# Appendix A. The exponent of the tunnel splitting and the localisation of a molecular shape

The two lowest levels of a symmetric double well are split by an amount proportional to $e^{-S/h}$, where $S$ is the action across the barrier and $h$ is the Born–Oppenheimer parameter. The rate of escape through the same barrier is proportional to $e^{-2S/h}$. **The attempt in Section A.2 is wrong**, because it carries the exponent of the rate into the splitting. Sections A.3 and A.4 expose and locate the fault, Sections A.5 and A.6 give the mended derivation, and Section A.7 evaluates the error for a model of the inversion of H₃O⁺.

## A.1 Premises and notation

The nuclei move on a single electronic surface $V$, along one coordinate $x$ with a constant mass $M$. Lengths are in bohr, energies are in hartree, and $m$ is the electron mass. The Hamiltonian is

$$H=-\frac{h^2}{2}\frac{d^2}{dx^2}+V(x),\qquad h=\sqrt{m/M}. \tag{A1}$$

Here $h$ is a pure number and not Planck's constant. Time is scaled so that $ih\,\partial_t\psi=H\psi$. The sign $\simeq$ denotes the leading order as $h\to0$ at fixed $V$.

The potential is smooth, even and confining. It vanishes at $x=\pm a$, is positive elsewhere, and has a single maximum between the wells, at $x=0$. With $V''(\pm a)=w^2>0$, small oscillations have the period $2\pi/w$ and the quantum $hw$. The zero-point energy $hw/2$ is taken to lie below $V(0)$, so that there are inner turning points $\pm b$ with $V(\pm b)=hw/2$. Define

$$p(x)=\sqrt{2V(x)-hw},\qquad S=\int_{-b}^{b}p\,dx,\qquad S_0=\int_{-a}^{a}\sqrt{2V}\,dx. \tag{A2}$$

The action $S$ belongs to one crossing of the barrier. Its limit as $h\to0$ is $S_0$, the Agmon distance between the minima.

The even ground state $\psi_+$ and the lowest odd state $\psi_-$ are real, normalised and positive for $x>0$. The splitting is the full difference $\Delta=E_--E_+$. The combinations $|R\rangle=(\psi_++\psi_-)/\sqrt2$ and $|L\rangle=(\psi_+-\psi_-)/\sqrt2$ are concentrated in the right and left wells, and $\langle L|H|R\rangle=-\Delta/2$.

**The model of H₃O⁺.** Let $x$ be the signed distance of the oxygen atom from the plane of the three hydrogen atoms, which are held as a rigid equilateral triangle. The two wells are the two pyramids, and the mass is $M=3m_{\rm H}m_{\rm O}/(3m_{\rm H}+m_{\rm O})$. With $m_{\rm H}$ = 1.008 amu and $m_{\rm O}$ = 15.999 amu, this gives $M$ = 2.54 amu and $h$ = 0.0147. The potential is taken to be

$$V(x)=V_0\left(1-\frac{x^2}{a^2}\right)^2,\qquad w^2=\frac{8V_0}{a^2},\qquad S_0=\frac23\,wa^2, \tag{A3}$$

with an assumed barrier $V_0$ of 700 cm⁻¹ and an assumed pyramid height $a$ of 0.3 Å. Energies quoted in cm⁻¹ are wavenumber equivalents. D₃O⁺ is given the same potential, with $m_{\rm D}$ = 2.014 amu. All numbers below are results of this model.

In terms of the oscillator length $\ell=\sqrt{h/w}$ and the coordinate $\xi=x/\ell$, the model depends on one parameter:

$$\frac{H}{hw}=-\frac12\frac{d^2}{d\xi^2}+\frac{(\xi^2-3\sigma/2)^2}{12\sigma},\qquad \sigma=\frac{S_0}{h}=\frac{16V_0}{3hw}. \tag{A4}$$

At fixed potential $\sigma$ grows as $\sqrt M$. The turning points exist for $\sigma>8/3$, and with $y=x/a$ the action is

$$\frac Sh=\frac{3\sigma}{4}\int_{-y_b}^{y_b}\sqrt{(1-y^2)^2-\frac{8}{3\sigma}}\;dy,\qquad y_b^2=1-\sqrt{\frac{8}{3\sigma}}. \tag{A5}$$

## A.2 The wrong attempt

**This derivation contains a false step, and its results (W4) and (W5) are wrong.**

*Step 1.* The ground state of the right well continues into the barrier as the decaying WKB solution

$$\varphi(x)=\frac{C}{\sqrt{p(x)}}\exp\left(-\frac1h\int_x^b p\,dx'\right),\qquad C^2=\frac{w}{2\sqrt{\pi e}}. \tag{W1}$$

The constant $C$ follows from matching to the oscillator ground state, as carried out in Section A.5.

*Step 2.* At the far turning point $-b$ the exponential has fallen to $e^{-S/h}$. By the WKB connection formula the solution joins an outgoing wave of modulus $Ce^{-S/h}/\sqrt v$, where $v$ is the classical speed. Density times speed gives the flux

$$\Gamma=C^2e^{-2S/h}=\frac{w}{2\sqrt{\pi e}}\,e^{-2S/h}. \tag{W2}$$

*Step 3.* The coupling $\Delta/2$ is what carries the system from one well to the other, and $h$ times a rate is an energy. The attempt therefore sets

$$\frac{\Delta}{2}=h\Gamma\qquad\text{(wrong)}. \tag{W3}$$

*Step 4.* The splitting comes out as

$$\Delta_{\rm wrong}=\frac{hw}{\sqrt{\pi e}}\,e^{-2S/h}\qquad\text{(wrong)}. \tag{W4}$$

If the wells differ in energy by $\delta$, with $\Delta\ll\delta\ll hw$, first-order perturbation theory in the coupling leaves the weight $q=(\Delta/2\delta)^2$ in the other well. The attempt thus predicts

$$q_{\rm wrong}=\frac{(hw)^2}{4\pi e\,\delta^2}\,e^{-4S/h}\qquad\text{(wrong)}. \tag{W5}$$

For the model of H₃O⁺, (W4) gives the wrong splitting of 25.6 cm⁻¹. The formula has the dimension of an energy, is positive, and decreases with increasing mass and barrier width, so none of these checks detects the fault.

## A.3 The symptom

### The result contradicts its own input

A system prepared in $|R\rangle$ is a superposition of two stationary states whose relative phase advances as $\Delta t/h$. The probability of finding it in $|L\rangle$ is

$$P(t)=\sin^2\frac{\Delta t}{2h}. \tag{A6}$$

According to Step 2, the probability that passes the barrier in one period is

$$\frac{2\pi}{w}\,\Gamma=\sqrt{\frac\pi e}\;e^{-2S/h}.$$

Inserting (W4) in (A6) gives, for the same interval,

$$P(2\pi/w)\simeq\left(\frac{\pi\Delta_{\rm wrong}}{hw}\right)^2=\frac\pi e\,e^{-4S/h}.$$

The left well needs a time of the order of one period to send a transmitted wave back to the barrier, so these two probabilities must have the same exponent. Instead, the second is the square of the first. The attempt starts from one barrier factor per period and ends with two.

### The mass dependence has the wrong slope

A test independent of WKB theory is to diagonalise (A4). We use a sinc basis on a symmetric grid of 48 points with spacing $d$ = 0.4 in $\xi$. The potential is diagonal in this basis, and the kinetic matrix has the elements $\pi^2/(6d^2)$ on the diagonal and $(-1)^{j-k}/[d^2(j-k)^2]$ off it. The difference between the lowest odd and even eigenvalues is called $\Delta_{\rm num}$. A second grid of 60 points with spacing 0.32 reproduces it, for the lightest and heaviest masses below, to a relative difference of less than $10^{-4}$.

In Table A1 the potential is fixed. The last three rows have fictitious masses, chosen to give whole values of $\sigma$.

**Table A1.** The wrong splitting compared with diagonalisation.

| System | $M$ (amu) | $\sigma$ | $S/h$ | $\Delta_{\rm num}/hw$ | $\Delta_{\rm wrong}/\Delta_{\rm num}$ | $e^{S/h}\Delta_{\rm wrong}/\Delta_{\rm num}$ |
|---|---|---|---|---|---|---|
| H₃O⁺ model | 2.54 | 4.11 | 1.25 | 0.0636 | 0.443 | 1.54 |
| D₃O⁺ model | 4.39 | 5.40 | 2.41 | 0.0227 | 0.122 | 1.36 |
| fictitious | 9.63 | 8 | 4.83 | 0.00226 | 0.00966 | 1.21 |
| fictitious | 21.7 | 12 | 8.64 | 5.37 × 10⁻⁵ | 2.01 × 10⁻⁴ | 1.13 |
| fictitious | 38.5 | 16 | 12.5 | 1.16 × 10⁻⁶ | 4.09 × 10⁻⁶ | 1.10 |

The ratio of a valid leading-order formula to the computed splitting must approach 1 as the mass grows. The ratio $\Delta_{\rm wrong}/\Delta_{\rm num}$ moves away from 1 in every successive row. Between the last two rows, $-\ln(\Delta/hw)$ rises with $\sigma$ at a mean slope of 0.958 for the diagonalisation and 1.93 for (W4). The wrong slope is about twice the computed one, and no change of the constant prefactor can alter a slope. The last column identifies the fault as one surplus factor $e^{-S/h}$: once it is removed, the ratio falls towards 1.

## A.4 The faulty line

The faulty line is (W3). Equation (W1) is correct. Equation (W2) is also correct for the problem it solves, in which the left well is replaced by an open region that carries the transmitted wave away.

Line (W3) equates two quantities of different order in the transmitted amplitude. The coupling $\langle L|H|R\rangle$ is a matrix element. It is linear in the tail that $|R\rangle$ sends through the barrier, and so contains $e^{-S/h}$ once. The flux $\Gamma$ is the squared modulus of that tail times a speed, and contains the factor twice. Fermi's golden rule, which applies to weak coupling to a continuum, has the same structure: the rate is proportional to the square of a matrix element.

The closed double well offers $|R\rangle$ one resonant partner state and no continuum. By (A6) the transferred probability starts as $(\Delta t/2h)^2$, quadratically in time, and later returns to zero. The doublet therefore has no constant transfer rate with which $\Delta/2h$ could be identified.

## A.5 The mended derivation

### The splitting as a Wronskian

Multiply the eigenvalue equation of $\psi_-$ by $\psi_+$, multiply that of $\psi_+$ by $\psi_-$, and subtract. The potential cancels, leaving

$$\Delta\,\psi_+\psi_-=-\frac{h^2}{2}\frac{d}{dx}\left(\psi_+\psi_-'-\psi_-\psi_+'\right).$$

Integrate over $x>0$. Both functions decay at infinity and $\psi_-(0)=0$, so

$$\Delta\int_0^\infty\psi_+\psi_-\,dx=\frac{h^2}{2}\,\psi_+(0)\,\psi_-'(0). \tag{A7}$$

To leading order $\psi_\pm\simeq[\varphi(x)\pm\varphi(-x)]/\sqrt2$, where $\varphi$ is the normalised state of the right well with its decaying tail. The integral in (A7) then tends to $1/2$, while $\psi_+(0)\simeq\sqrt2\,\varphi(0)$ and $\psi_-'(0)\simeq\sqrt2\,\varphi'(0)$. This gives Herring's formula, which replaces (W3):

$$\Delta\simeq2h^2\,\varphi(0)\,\varphi'(0). \tag{A8}$$

The right side is quadratic in $\varphi$, but it is evaluated at the middle of the barrier, where each factor has decayed through half of the action.

### The normalisation of the tail

Put $z=(a-x)/\ell$. Near the right minimum the state is the oscillator ground state,

$$\varphi\simeq(\pi\ell^2)^{-1/4}e^{-z^2/2},$$

the turning point lies at $z=1$, and $p\simeq w\ell\sqrt{z^2-1}$. The cubic term of the potential adds a term of order $h^{1/2}z^3$ to the exponent. The Gaussian and the WKB form therefore hold together in the range $1\ll z\ll h^{-1/6}$. There the exponent in (W1) is

$$\int_1^z\sqrt{z'^2-1}\,dz'=\frac12\left[z\sqrt{z^2-1}-\operatorname{arcosh}z\right]=\frac{z^2}{2}-\frac14-\frac12\ln 2z+O(z^{-2}). \tag{A9}$$

The logarithm supplies a factor $\sqrt{2z}$, whose dependence on $z$ cancels that of $p^{-1/2}\simeq(w\ell z)^{-1/2}$. The WKB form becomes

$$\varphi\simeq C\left(\frac{2}{w\ell}\right)^{1/2}e^{1/4}\,e^{-z^2/2}.$$

Equating its coefficient with that of the Gaussian gives $C^2=w/(2\sqrt{\pi e})$, as stated in (W1).

The use of the harmonic energy $hw/2$ in $p$ is consistent at this order. Anharmonicity shifts the level by $O(h^2)$, and the derivative of the action with respect to the energy is $-\int dx/p=O(\ln(1/h))$. The resulting change of $S/h$ is $O(h\ln(1/h))$, which vanishes in the limit.

### The value at the midpoint

Because $p$ is even, $\int_0^bp\,dx=S/2$ and $p'(0)=0$. Hence

$$\varphi(0)=\frac{C}{\sqrt{p(0)}}\,e^{-S/2h},\qquad\varphi'(0)=\frac{p(0)}{h}\,\varphi(0).$$

In (A8) the momentum $p(0)$ cancels, and $\Delta\simeq2hC^2e^{-S/h}$. The mended result is

$$\boxed{\;\Delta\simeq\frac{hw}{\sqrt{\pi e}}\,e^{-S/h}\;} \tag{A10}$$

Both symptoms disappear. Equation (A6) now gives $P(2\pi/w)\simeq(\pi/e)\,e^{-2S/h}$, with the exponent of the transmitted flux. The last column of Table A1 is the ratio of (A10) to $\Delta_{\rm num}$, and the slope between the last two rows becomes 0.966, against the computed 0.958. Eliminating $S$ between (W2) and (A10) gives the true relation between splitting and escape rate,

$$\Delta^2\simeq\frac{2}{\sqrt{\pi e}}\,(hw)(h\Gamma). \tag{A11}$$

Up to a constant, the splitting is the geometric mean of the vibrational quantum and the escape width $h\Gamma$.

The splitting $\Delta/hw$ of the quartic well is plotted on a logarithmic scale against $\sigma$, which grows as $\sqrt M$ at fixed potential, with the diagonalisations of Table A1 as points. The mended formula (A10) follows the points over more than four decades, while (W4) falls about twice as steeply. At the H₃O⁺ value $\sigma$ = 4.11 the two formulas still lie close together, on either side of the computed splitting, but at $\sigma$ = 16 their ratios to it are 1.10 for (A10) and 4.09 × 10⁻⁶ for (W4).

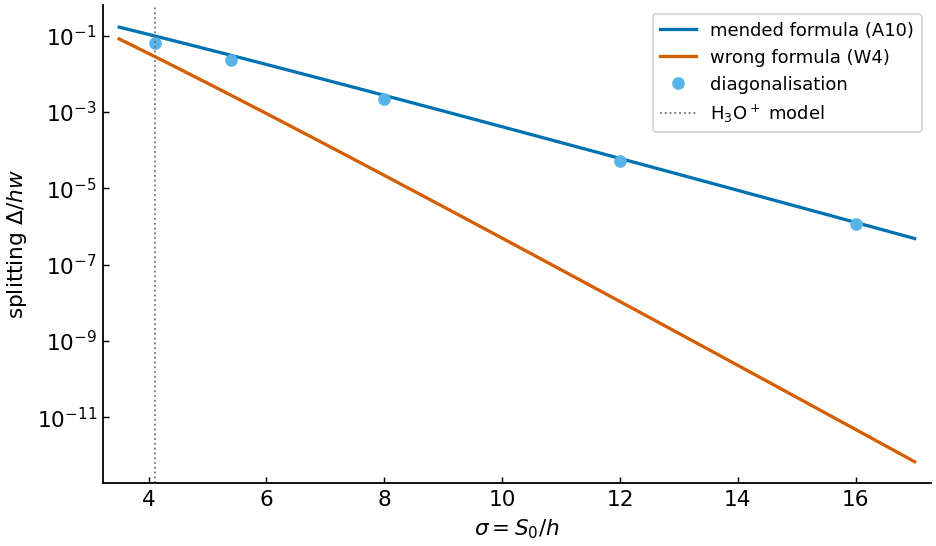

### The Agmon form

Since $S\to S_0$, equation (A10) implies

$$\lim_{h\to0}\,(-h\ln\Delta)=S_0, \tag{A12}$$

whereas (W4) would give $2S_0$.

For the quartic well the difference $S_0-S$ can be found by cutting each half of the barrier at a distance $u$ from the minimum, with $\ell\ll u\ll a$. By (A9), the part next to the minimum contributes $h[\tfrac14+\tfrac12\ln(2u/\ell)]$. In the remaining part $\sqrt{2V}-p\simeq hw/(2\sqrt{2V})$ and $\sqrt{2V}=w(a^2-x^2)/(2a)$, so it contributes $\tfrac h2\ln(2a/u)$. The cut $u$ drops out of the sum. Adding both halves and using $a^2/\ell^2=3\sigma/2$ gives

$$\frac Sh=\sigma-\frac12\ln(24e\sigma)+o(1),\qquad\frac{\Delta}{hw}\simeq2\sqrt{\frac{6\sigma}{\pi}}\;e^{-\sigma}. \tag{A13}$$

For the last three rows of Table A1, the ratio of $\Delta_{\rm num}$ to (A13) is 0.863, 0.913 and 0.936. The quadratic in $1/\sigma$ through these values reaches 0.998 at $1/\sigma=0$. The diagonalisation thus confirms the prefactor as well as the exponent.

## A.6 Localisation and molecular structure

Add an odd perturbation $U(x)$ that is small compared with $hw$ across the wells and the barrier. Define the asymmetry as the full energy difference $\delta=\langle L|U|L\rangle-\langle R|U|R\rangle$, and take $\delta>0$. The higher levels lie a distance of order $hw$ away, and we use the premise $\delta\ll hw$ to restrict the Hamiltonian to the doublet. Parity gives $\langle L|U|R\rangle=0$. In the basis $(R,L)$, with the mean energy removed,

$$H_2=\frac12\begin{pmatrix}-\delta&-\Delta\\-\Delta&\delta\end{pmatrix}. \tag{A14}$$

The eigenvalues are $\pm\tfrac12\sqrt{\delta^2+\Delta^2}$. The lower eigenstate is $\sqrt{1-q}\,|R\rangle+\sqrt q\,|L\rangle$, with

$$q=\frac12\left(1-\frac{\delta}{\sqrt{\delta^2+\Delta^2}}\right). \tag{A15}$$

The upper eigenstate has the same weight $q$ in the right well. For $\Delta\ll\delta\ll hw$, expansion in $\Delta/\delta$ gives

$$\boxed{\;q\simeq\left(\frac{\Delta}{2\delta}\right)^2\simeq\frac{(hw)^2}{4\pi e\,\delta^2}\,e^{-2S/h}\;} \tag{A16}$$

The exponent $2S$ belongs here, because $q$ is a probability. In (W5) the amplitude has been squared twice.

As a check, take $\sigma$ = 12 and a linear tilt for which $U(-a)-U(a)$ is 0.001 times $hw$. Diagonalisation gives a gap that, read as $\sqrt{\delta^2+\Delta_{\rm num}^2}$, corresponds to $\delta/hw$ = 9.54 × 10⁻⁴. The ground state has a probability of 7.93 × 10⁻⁴ at $x<0$. The expression $(\Delta/2\delta)^2$ gives 7.92 × 10⁻⁴ with $\Delta_{\rm num}$ and 0.00101 with (A10), while the wrong formula (W5) gives 3.19 × 10⁻¹¹.

Within the doublet, the mean displacement in the ground state is $\langle x\rangle=(1-2q)\langle R|x|R\rangle$. At $\delta=0$ it vanishes for every $h$, and the two pyramids have equal weight. Now let $\delta$ be proportional to $h^n$ with any fixed $n>1$. Both inequalities $\Delta\ll\delta\ll hw$ hold for small enough $h$, and $q$ vanishes faster than any power of $h$. Each eigenstate of the doublet then has the shape of one pyramid, although the perturbation that selects it vanishes even relative to the vibrational quantum. In this sense the exponential smallness of $\Delta$ is the origin of a definite molecular structure.

The Agmon distance sets the threshold. For $\delta=e^{-s/h}$ with fixed $s>0$, equations (A12) and (A15) give $q\to0$ if $s<S_0$ and $q\to1/2$ if $s>S_0$. The wrong attempt puts the threshold at $2S_0$. Throughout the range $S_0<s<2S_0$ it predicts a definite shape for states that become evenly shared between the wells.

## A.7 The size of the error for H₃O⁺

Dividing the wrong formulas by the mended ones gives

$$\frac{\Delta_{\rm wrong}}{\Delta}\simeq e^{-S/h},\qquad\frac{q_{\rm wrong}}{q}\simeq e^{-2S/h}. \tag{A17}$$

In the model of H₃O⁺ the vibrational quantum is 908 cm⁻¹. The harmonic zero-point energy, 454 cm⁻¹, lies below the barrier, the turning points are at ±0.132 Å, and $S/h$ = 1.25.

The ratio $hw/\Delta_{\rm num}$ is 15.7. The two ratios $\delta/\Delta_{\rm num}$ and $hw/\delta$ therefore cannot both exceed its square root, 4.0. For this reason Table A2 uses the unexpanded two-level weight (A15), at an assumed asymmetry of 200 cm⁻¹. The table also gives the inversion time of the symmetric well, which is the first maximum of (A6) and equals $\pi\hbar/\Delta$ in ordinary units.

**Table A2.** Results for the model of H₃O⁺.

| Source of $\Delta$ | $\Delta$ (cm⁻¹) | Inversion time (fs) | Two-level weight $q$ | Ratio of splittings, H₃O⁺ to D₃O⁺ |
|---|---|---|---|---|
| Wrong formula (W4) | 25.6 | 652 | 0.00404 | 13.4 |
| Mended formula (A10) | 89.2 | 187 | 0.0433 | 4.20 |
| Diagonalisation | 57.7 | 289 | 0.0196 | 3.68 |

Relative to the mended formula, the slip makes the splitting too small by the factor $e^{S/h}$ = 3.49 and the inversion time too long by the same factor. It makes the weight in the other well too small by a factor of 10.7, which would rise to $e^{2S/h}$ = 12.2 in the limit (A16). The wrong attempt thus assigns the ion a more sharply defined pyramidal shape than the model has.

Relative to the diagonalisation, the wrong splitting is too small by a factor of 2.26, and the mended leading-order splitting is too large by a factor of 1.54. The two deviations have opposite signs, so at this mass the remainder of the asymptotic formula hides part of the slip. A change of mass separates them. For D₃O⁺ the excess of (A10) falls to a factor of 1.36, while the deficit of (W4) grows to a factor of 8.22. As a result the wrong formula overestimates the isotope ratio of the splittings by a factor of 3.64, against 1.14 for the mended one.